# Equal charge, unequal gap

Take one metal and one oxygen orbital, joined by a hopping $t$ and holding one electron of each spin. The metal level lies $\Delta$ above the oxygen level. In a single-determinant treatment, Hubbard corrections add $(\bar U-V)b^2$ to the energy per spin. Here $\bar U$ is the mean onsite parameter, $V$ the intersite one, and $b$ the bond order, the product of the orbital's two amplitudes. Both $\Delta$ and $t$ are held fixed as the corrections change.

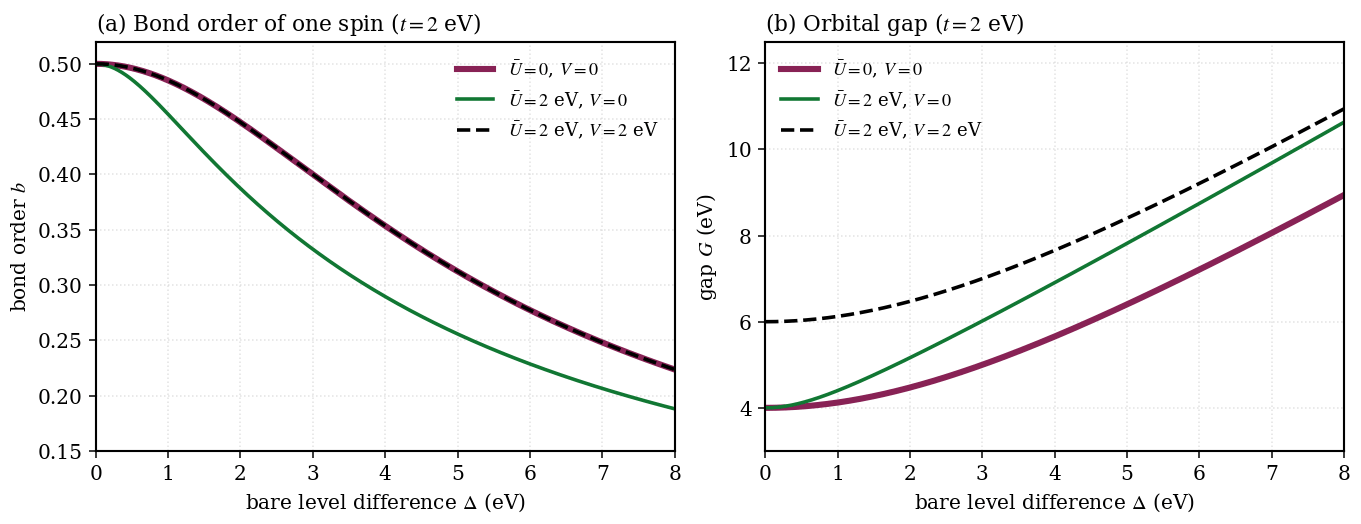

**Step 1: the density.** In panel (a), go from the dark red curve to the green one: $\bar U$ makes sharing costly, and $b$ falls. Now add $V=\bar U$ and find the dashed curve. The energy term has cancelled, so the orbital is the uncorrected one at every $\Delta$.

**Step 2: the spectrum.** Follow the same pair, dark red and dashed, into panel (b), and measure their vertical separation at several values of $\Delta$. To explain it, differentiate the energy with respect to the one-spin density matrix $n$. For $V=\bar U$ the added potential is, up to a common shift,

$$\bar U\left(\tfrac12-n\right).$$

This matrix has the same eigenvectors as $n$, so it cannot rotate the orbitals. It lowers the filled one by $\bar U/2$ and raises the empty one by $\bar U/2$. The cancellation in the energy does not carry over to the gap.

**Step 3: the division of labour.** The green curve splits the opening into two stages, first $\bar U$, then $V$. At $\Delta=0$ the sites are equally filled, the onsite potential creates no level splitting, and the whole opening arrives with $V$, through the hopping. At $\Delta=8$ eV the electron sits mostly on oxygen, and $V$ adds only about 0.3 eV.

That last number matters for fitting. At the right edge of (b), green and dashed differ by about 3%. Compare the same two curves at the right edge of (a): their relative difference is several times larger. A parameter pair chosen to match a gap may therefore still misplace the charge.